# The t–J model with three-site terms

At strong repulsion and at or below half filling, the low-lying levels of the Hubbard model follow, through order $t^2/U$, from a Hamiltonian with three parts: projected hopping, spin exchange, and the hopping of singlet pairs across three sites. We derive this Hamiltonian, bound its three-site part by the hole density, and evaluate it for a hole-doped optical lattice.

## 1. Premises and notation

1. Spin-1/2 fermions occupy one orbital on each of $L$ sites, with $L$ finite. Each site $j$ has $z$ neighbours, which form the set $\mathcal N(j)$. On the periodic square lattice $z=4$.
2. The particle number $N\le L$ is fixed, and the hole density is $\delta=1-N/L$.
3. The ratio $t/U$ is the expansion parameter, at fixed lattice. Terms of order $t^3/U^2$ and higher are dropped.
4. The Hamiltonian, with $t>0$ and $U>0$, is

$$H=T+UD,\qquad T=-t\sum_j\sum_{k\in\mathcal N(j)}\sum_\sigma c^\dagger_{j\sigma}c_{k\sigma},\qquad D=\sum_j n_{j\uparrow}n_{j\downarrow}.\tag{1}$$

Here $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$ and $n_j=n_{j\uparrow}+n_{j\downarrow}$, and $\bar\sigma$ is the spin opposite to $\sigma$. Spin operators are dimensionless: $S^+_j=c^\dagger_{j\uparrow}c_{j\downarrow}$, $S^-_j=(S^+_j)^\dagger$ and $S^z_j=(n_{j\uparrow}-n_{j\downarrow})/2$. The operator $D$ counts doubly occupied sites, and $P$ projects onto the states with $D=0$, which exist because $N\le L$. A sum over $\langle ij\rangle$ counts each bond once.

## 2. Sorting the hops

A hop of spin $\sigma$ from $k$ to $j$ changes $D$ by $n_{j\bar\sigma}-n_{k\bar\sigma}$. Multiply each term of $T$ by $1=n_{j\bar\sigma}+(1-n_{j\bar\sigma})$ on the left and by the same identity for $k$ on the right. This gives $T=T_0+T_++T_-$, with

$$\begin{aligned}
T_+&=-t\sum_{j,k,\sigma}n_{j\bar\sigma}\,c^\dagger_{j\sigma}c_{k\sigma}\,(1-n_{k\bar\sigma}),\qquad T_-=T_+^\dagger,\\
T_0&=-t\sum_{j,k,\sigma}\left[(1-n_{j\bar\sigma})\,c^\dagger_{j\sigma}c_{k\sigma}\,(1-n_{k\bar\sigma})+n_{j\bar\sigma}\,c^\dagger_{j\sigma}c_{k\sigma}\,n_{k\bar\sigma}\right],
\end{aligned}\tag{2}$$

where $k$ runs over $\mathcal N(j)$. The part $T_+$ raises $D$ by one, $T_-$ lowers it by one and $T_0$ conserves it:

$$[D,T_\pm]=\pm T_\pm,\qquad [D,T_0]=0.\tag{3}$$

## 3. Removing the terms that change D

We use two unitary transformations, which leave the spectrum unchanged. The first has the anti-Hermitian generator $A_1=(T_+-T_-)/U$, and

$$e^{A_1}He^{-A_1}=H+[A_1,H]+\tfrac12[A_1,[A_1,H]]+\dots$$

By (3), $[A_1,UD]=-(T_++T_-)$, which cancels the part of $T$ that changes $D$. The terms of order $t^2/U$ are

$$[A_1,T]+\tfrac12[A_1,[A_1,UD]]=[A_1,T_0]+\tfrac12[A_1,T_++T_-].$$

Since $[T_+-T_-,T_++T_-]=2[T_+,T_-]$, the transformed Hamiltonian is

$$e^{A_1}He^{-A_1}=UD+T_0+\frac{[T_+,T_-]}{U}+\frac{[T_+-T_-,T_0]}{U}+O(t^3/U^2).$$

The second commutator still changes $D$ by one. We remove it with the anti-Hermitian generator $A_2=[T_++T_-,T_0]/U^2$. Equation (3) gives $[A_2,UD]=-[T_+-T_-,T_0]/U$, and the other terms that $A_2$ generates are of order $t^3/U^2$ or higher.

What remains, $UD+T_0+[T_+,T_-]/U$, commutes with $D$. In its $D=0$ block we have $T_-P=0$, because there is no doubly occupied site to remove. That block is therefore

$$H_{\rm eff}=PT_0P-\frac1U\,PT_-T_+P.\tag{4}$$

The other blocks lie at energies $UD+O(t)$ with $D\ge1$. By Weyl's inequality, the Hermitian remainder shifts no eigenvalue by more than its norm. For small $t/U$ the lowest levels of $H$ are thus the eigenvalues of $H_{\rm eff}$, up to $O(t^3/U^2)$.

## 4. The second-order term in singlet operators

Define the on-site pair operator and the normalised singlet pair operator,

$$d^\dagger_j=c^\dagger_{j\uparrow}c^\dagger_{j\downarrow},\qquad b^\dagger_{kj}=\frac{c^\dagger_{k\uparrow}c^\dagger_{j\downarrow}-c^\dagger_{k\downarrow}c^\dagger_{j\uparrow}}{\sqrt2}.$$

Anticommuting the factors shows that $b_{kj}=b_{jk}$.

In $T_+P$ the factor $1-n_{k\bar\sigma}$ can be dropped, because in a state with $D=0$ a site that holds spin $\sigma$ holds no spin $\bar\sigma$. The remaining spin sum is

$$n_{j\downarrow}c^\dagger_{j\uparrow}c_{k\uparrow}+n_{j\uparrow}c^\dagger_{j\downarrow}c_{k\downarrow}=d^\dagger_j\,(c_{j\downarrow}c_{k\uparrow}-c_{j\uparrow}c_{k\downarrow})=\sqrt2\,d^\dagger_j\,b_{kj}.$$

The minus sign comes from $c^\dagger_{j\downarrow}c^\dagger_{j\uparrow}=-d^\dagger_j$. A hop that creates a doubly occupied site therefore consumes a singlet on the bond. With $B_j=\sum_{k\in\mathcal N(j)}b_{kj}$,

$$T_+P=-\sqrt2\,t\sum_j d^\dagger_jB_jP,\qquad PT_-T_+P=2t^2\sum_{l,j}PB^\dagger_l\,d_l\,d^\dagger_j\,B_jP.$$

A state in the range of $B_jP$ has site $j$ empty and no site doubly occupied. For $l\ne j$, the operator $d_l$ commutes with $d^\dagger_j$ and annihilates this state. For $l=j$, the product $d_jd^\dagger_j$ equals one on the empty site. The double sum thus reduces to $\sum_jPB^\dagger_jB_jP$, and (4) becomes

$$\boxed{H_{\rm eff}=P\Big[T_0-\frac{2t^2}{U}\sum_j\ \sum_{i,k\in\mathcal N(j)}b^\dagger_{ij}\,b_{kj}\Big]P.}\tag{5}$$

Site $j$ is the one that is doubly occupied in the intermediate state. The indices $i$ and $k$ run independently over its neighbours.

## 5. Exchange and three-site terms

Set $J=4t^2/U$, so that the prefactor in (5) is $J/2$. Multiplying out the pair operators gives

$$b^\dagger_{ij}b_{kj}=\frac12\sum_\sigma\left(c^\dagger_{i\sigma}\,n_{j\bar\sigma}\,c_{k\sigma}-c^\dagger_{i\sigma}\,c^\dagger_{j\bar\sigma}c_{j\sigma}\,c_{k\bar\sigma}\right).\tag{6}$$

**Terms with $i=k$.** Operators bilinear in the fermions of site $j$ commute with the fermions of site $i$, so (6) becomes

$$\Pi_{ij}\equiv b^\dagger_{ij}b_{ij}=\tfrac12\left(n_{i\uparrow}n_{j\downarrow}+n_{i\downarrow}n_{j\uparrow}\right)-\tfrac12\left(S^+_iS^-_j+S^-_iS^+_j\right).$$

The first part equals $n_in_j/4-S^z_iS^z_j$, and the second is $-(S^x_iS^x_j+S^y_iS^y_j)$. Hence $\Pi_{ij}=n_in_j/4-\mathbf S_i\cdot\mathbf S_j$. For $D=0$ this operator is the singlet projector of the bond: it is one on a singlet, and zero on a triplet or if either site is empty. Each bond occurs twice in (5), once with each end as $j$, which gives

$$H_J=J\sum_{\langle ij\rangle}P\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14n_in_j\right)P.\tag{7}$$

**Terms with $i\ne k$.** Inserting (6) in (5) gives

$$H_3=-\frac J4\sum_j\sum_{\substack{i,k\in\mathcal N(j)\\ i\ne k}}\sum_\sigma P\left(c^\dagger_{i\sigma}\,n_{j\bar\sigma}\,c_{k\sigma}-c^\dagger_{i\sigma}\,c^\dagger_{j\bar\sigma}c_{j\sigma}\,c_{k\bar\sigma}\right)P.\tag{8}$$

The sum is over ordered pairs $(i,k)$, so $H_3$ is Hermitian. The first term, with coefficient $-J/4$, carries a particle from $k$ to $i$ past an opposite spin on $j$. The second, with coefficient $+J/4$, makes the same move while flipping both the moving spin and the spin on $j$. Together they move a singlet from the bond $kj$ to the bond $ij$ with amplitude $-J/2$, and they annihilate a triplet.

The t–J model with three-site terms is the sum

$$H_{\rm eff}=PT_0P+H_J+H_3.\tag{9}$$

## 6. Weight of the three-site terms

Both $H_J$ and $H_3$ are of order $t^2/U$, but $H_3$ needs a hole: if site $i$ is occupied, the left-hand $P$ in (8) removes the result. To turn this into a bound, work in the space $D=0$, where $\eta_i=1-n_i$ projects onto an empty site $i$.

For $i\ne k$ let $Q=Pb^\dagger_{ij}b_{kj}P$. On the three sites, $Q$ maps the normalised state with a hole on $i$ and a singlet on $kj$ to the normalised state with a hole on $k$ and a singlet on $ij$. It annihilates the states orthogonal to the first. Thus $Q$ has norm at most one, and $Q^\dagger Q=\eta_i\Pi_{kj}$ and $QQ^\dagger=\eta_k\Pi_{ij}$ are projectors. Writing $Q=(QQ^\dagger)\,Q\,(Q^\dagger Q)$ and using the Cauchy–Schwarz inequality gives, in any normalised state,

$$|\langle Q\rangle|\le\sqrt{\langle\eta_k\Pi_{ij}\rangle\langle\eta_i\Pi_{kj}\rangle}\le\tfrac12\left(\langle\eta_k\Pi_{ij}\rangle+\langle\eta_i\Pi_{kj}\rangle\right).$$

Now sum over $j$ and the ordered pairs. We have $\langle\eta_i\Pi_{kj}\rangle\le\langle\eta_i\rangle$, each site is the end $i$ of $z(z-1)$ paths, and $\sum_i\langle\eta_i\rangle=L\delta$. Therefore

$$|\langle H_3\rangle|\le\frac J2\sum_j\sum_{i\ne k}\langle\eta_i\Pi_{kj}\rangle\le\frac J2\,z(z-1)\,L\,\delta.\tag{10}$$

The three-site energy per site is bounded by a quantity proportional to the hole density. At $\delta=0$ both $H_3$ and $PT_0P$ vanish, and (9) reduces to the Heisenberg antiferromagnet.

The exchange energy is $\langle H_J\rangle=-(J/2)\sum_j\sum_k\langle\Pi_{kj}\rangle$. If it is nonzero, dividing the first inequality in (10) by its magnitude gives

$$\left|\frac{\langle H_3\rangle}{\langle H_J\rangle}\right|\le(z-1)\,p,\qquad p=\frac{\sum_j\sum_{i\ne k}\langle\eta_i\Pi_{kj}\rangle}{(z-1)\sum_j\sum_k\langle\Pi_{kj}\rangle}.\tag{11}$$

Here $p$ is the mean conditional probability that a further neighbour $i$ of $j$ is empty, given a singlet on $kj$. For a state in which holes and singlets are uncorrelated, $\langle\eta_i\Pi_{kj}\rangle=\delta\langle\Pi_{kj}\rangle$, so that $p=\delta$. The relative weight on the square lattice is then at most $3\delta$.

## 7. Illustration: hole-doped lithium-6 in a square optical lattice

Model $^6$Li atoms in two internal states by (1), with $U/t$ = 8, hole density $\delta$ = 0.25 and an assumed tunnelling rate $t/h$ = 500 Hz, where $h$ is Planck's constant. The numbers below belong to this model. The interaction is $U/h$ = 4 kHz and the exchange is $J/h$ = 250 Hz. Each term of (8) has a coefficient of magnitude $J/(4h)$ = 62.5 Hz, and a singlet hops with an amplitude of magnitude $J/(2h)$ = 125 Hz. On the extended lattice, with holes uncorrelated with singlets, the bound (11) is 0.75.

To compare spectra at this filling, isolate one $2\times2$ plaquette with three atoms. It is a ring with $z=2$. Number its sites modulo 4 and write the states with the hole at $r$ as

$$|r;\sigma_1\sigma_2\sigma_3\rangle=c^\dagger_{r+1,\sigma_1}c^\dagger_{r+2,\sigma_2}c^\dagger_{r+3,\sigma_3}|0\rangle.$$

Let $X$ raise $r$ by one, and let $C$ turn $\sigma_1\sigma_2\sigma_3$ into $\sigma_2\sigma_3\sigma_1$. Let $\Pi_a$ and $\Pi_b$ project onto a singlet of the first two and of the last two spins. Moving the atom at $r+1$ into the hole acts as $XC$, and moving a singlet from $(r+1,r+2)$ to $(r,r+1)$ acts as $X^2C^2\Pi_a$. Both reorderings of the fermions are even permutations. Hence

$$H_{\rm eff}=-t\,(XC+{\rm h.c.})-J(\Pi_a+\Pi_b)-\lambda\frac J2\left(X^2C^2\Pi_a+{\rm h.c.}\right),$$

where $\lambda=1$ gives (9) and $\lambda=0$ deletes $H_3$. The eigenvalues of $X$ are $e^{iq}$ with $q=0,\pm\pi/2,\pi$, so that $X^2=\cos2q$.

States of total spin 3/2 contain neither singlets nor doubly occupied sites, and have $C=1$. Their energies are $-2t\cos q$, both in (1) and for either $\lambda$.

For total spin 1/2 and $S^z=1/2$, the spin space is spanned by $u=|{\rm singlet},\uparrow\rangle$ and $v=|{\uparrow},{\rm singlet}\rangle=C^2u$, whose overlap is $-1/2$. Take the orthonormal basis $u+v$, $(u-v)/\sqrt3$. In it $C$ is a rotation by $2\pi/3$, since it is real and orthogonal, obeys $C^3=1$ and takes $v$ to $u$. Also $\Pi_a+\Pi_b={\rm diag}(1/2,3/2)$ and $C^2\Pi_a+{\rm h.c.}={\rm diag}(1/2,-3/2)$. This gives

$$H_q=\begin{pmatrix}t\cos q-\frac J2-\frac{\lambda J}{4}\cos2q& i\sqrt3\,t\sin q\\[2pt] -i\sqrt3\,t\sin q& t\cos q-\frac{3J}{2}+\frac{3\lambda J}{4}\cos2q\end{pmatrix}.$$

For $q=\pm\pi/2$ the eigenvalues are

$$E=-J\left(1+\frac\lambda4\right)\pm\sqrt{3t^2+\frac{J^2(1+\lambda)^2}{4}}.$$

For $q=0$ and $q=\pi$ the matrix is diagonal, with

$$E=t\cos q-\frac{(2+\lambda)J}{4}\qquad\text{and}\qquad E=t\cos q-\frac{3(2-\lambda)J}{4}.$$

In these diagonal states $\langle H_3\rangle/\langle H_J\rangle=\pm1/2$. They attain the bound (11), because the hole lies next to one of the two ends of any singlet bond, which makes $p=1/2$.

The table lists the eight spin-1/2 levels in ascending order, in units of $t$. The Hubbard column comes from diagonalising (1) numerically on the 24 states with two up spins and one down spin, keeping the lowest twelve levels and removing the four of spin 3/2.

| Level | Hubbard model (1) | With $H_3$ ($\lambda=1$) | Without $H_3$ ($\lambda=0$) |
|---|---|---|---|
| 1, 2 | -2.325 | -2.428 | -2.250 |
| 3 | -1.292 | -1.375 | -1.750 |
| 4 | -1.292 | -1.375 | -1.250 |
| 5 | 0.536 | 0.625 | 0.250 |
| 6 | 0.536 | 0.625 | 0.750 |
| 7, 8 | 1.172 | 1.178 | 1.250 |

Levels 3 and 4 are degenerate in the Hubbard model, as are levels 5 and 6. Equation (9) reproduces both degeneracies, whereas deleting $H_3$ splits each pair by $J/h$ = 250 Hz. The lowest level is closer to the Hubbard value without $H_3$, deviating by 37.3 Hz against 51.6 Hz. Over all eight levels, the root-mean-square deviation is 106 Hz without the three-site terms and 40.0 Hz with them, which is less than half as large.

Compared with the Hubbard model, levels 3 and 4 of the three-atom plaquette are reproduced through order $t^2/U$ only when $H_3$ is kept, as the plot of their energies against $U/t$ shows. With $H_3$ both lie at $-t-3J/4$ and approach the degenerate Hubbard pair as $U/t$ grows, with an error of order $t^3/U^2$. Without it they lie at $-t-3J/2$ and $-t-J/2$, so that their splitting $J$ closes only as $t^2/U$.

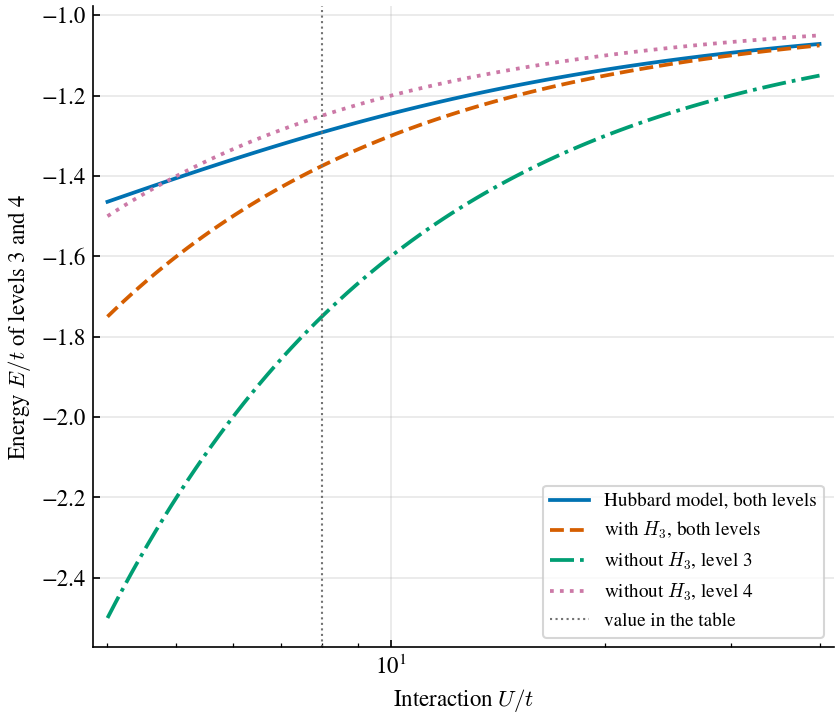

